# Why a truncated exponential grows a second maximum

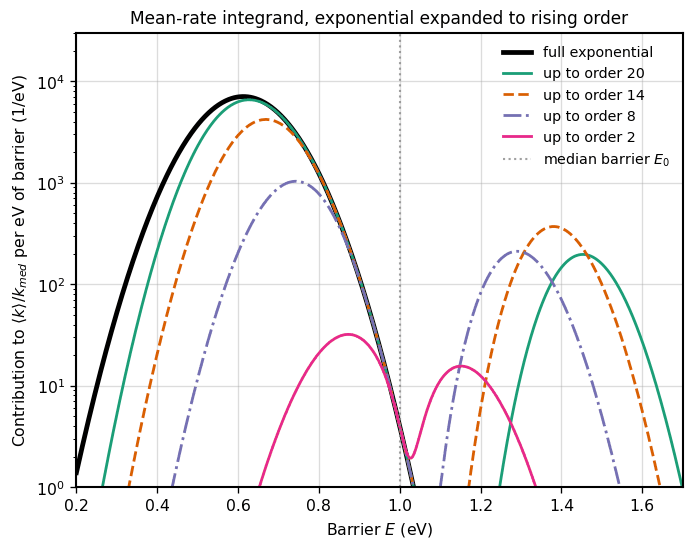

In a disordered solid, the mean hopping rate is an average of an exponential over a distribution of barriers. The model here has Gaussian barriers with median $E_0=1.0$ eV and standard deviation $\sigma=0.10$ eV, one prefactor for all hops, and $T=300$ K, so that $k_BT=0.02585$ eV. The median and prefactor are rough values for charged oxygen vacancies in amorphous hafnium oxide; the width is assumed. With $u=(E-E_0)/k_BT$, the black curve is the barrier density times $e^{-u}$, and its area is the mean rate divided by the median rate, $\langle k\rangle/k_{\rm med}$. The other curves replace $e^{-u}$ by its Taylor polynomial of order $m$.

To the right of the dotted line, the black curve plunges out of the frame. Every coloured curve comes back. The returning lobes peak at between 16 and 370 per eV, at barriers where the true integrand is below 0.01 per eV. Their areas are small beside that of the black curve, but enormous beside what these barriers really contribute.

## The lobe is an unfinished cancellation

Below the median barrier $u$ is negative, and all terms of $e^{-u}$ are positive. Each added order fills in part of what is missing, and the coloured curves approach the black one from below. Above the median the terms alternate in sign. There the exponential is small only because large terms cancel, and a series that stops at an even order ends on a positive term whose negative successor has been left out.

That last term, $u^m/m!$, grows with the barrier while the Gaussian density falls. Their product is largest where

$$
\frac{d}{dE}\left[m\ln(E-E_0)-\frac{(E-E_0)^2}{2\sigma^2}\right]=0
\quad\Rightarrow\quad E-E_0=\sigma\sqrt m .
$$

The lobe's distance from the dotted line should therefore double, nearly enough, between order 2 and order 8. The magenta and dash-dotted summits on the right allow the test. Both stand slightly farther out than $\sigma\sqrt m$, because the lower orders cancel a larger fraction of the last term on its inner flank than on its outer one.

The height tests the same mechanism. Taken alone, the fourteenth-order term would peak at about 740 per eV. Compare this with the right-hand summit of the dashed curve: the ratio is the fraction of the last term that has survived the cancellation. The lobe is thus a remainder of the same order of magnitude as the term that produced it. An odd truncation would leave a negative remainder instead, which a logarithmic axis cannot show.

## Why it first grows, then vanishes

Follow the vertical grid line at 1.4 eV through orders 8, 14 and 20. The spurious contribution rises and then falls. At this barrier $u=0.4/0.02585\approx15.5$, and since each term is $u/m$ times the one before it in magnitude, the terms grow up to order 15 and shrink thereafter.

The lobe as a whole has a similar turning point. Integrated over the Gaussian, the term of even order $m$ gives

$$
\frac{1}{(m/2)!}\left(\frac{\sigma^2}{2(k_BT)^2}\right)^{m/2},
$$

which is largest near $m\approx\sigma^2/(k_BT)^2\approx15$. At that order, the lobe's distance from the median, $\sigma\sqrt m$, equals $\sigma^2/k_BT$. This is also the distance of the black maximum from the median, on the other side. Reflect the black summit in the dotted line, and it lands almost exactly above the summit of the dashed lobe.

The coincidence has a simple origin. An even term is symmetric about $E_0$. The terms needed to build the true maximum on the left put equal amounts on the right, where the odd terms must remove them. The false maximum is therefore most prominent at about the order at which the series is assembling the real one. At higher orders the factorial wins, and the lobe fades as it moves outward.

It fades slowly. Near its summit the lobe is roughly a Gaussian of standard deviation $\sigma/\sqrt2$, so its area is its height times about 0.18 eV. For order 20, with a height near 200 per eV, this gives about 35. The true contribution of all barriers above the median must be less than $1/2$, because they are half of the population and each is slower than the median. Against the full mean, $\langle k\rangle/k_{\rm med}=1775$, the excess is only 2 %; as a statement about the slow hops, it is wrong by a factor of more than 70.

That the lobe vanishes at all is owed to the Gaussian tail. Suppose that the low barriers were bounded, but the density on the high side fell only as $e^{-(E-E_0)/\lambda}$. The integrated terms from that side would then scale as $(-\lambda/k_BT)^m$. For $\lambda>k_BT$ they grow without limit, and the expansion of the mean diverges, although the mean itself is finite. The divergence would come entirely from the high barriers, whose actual rates are the smallest in the material.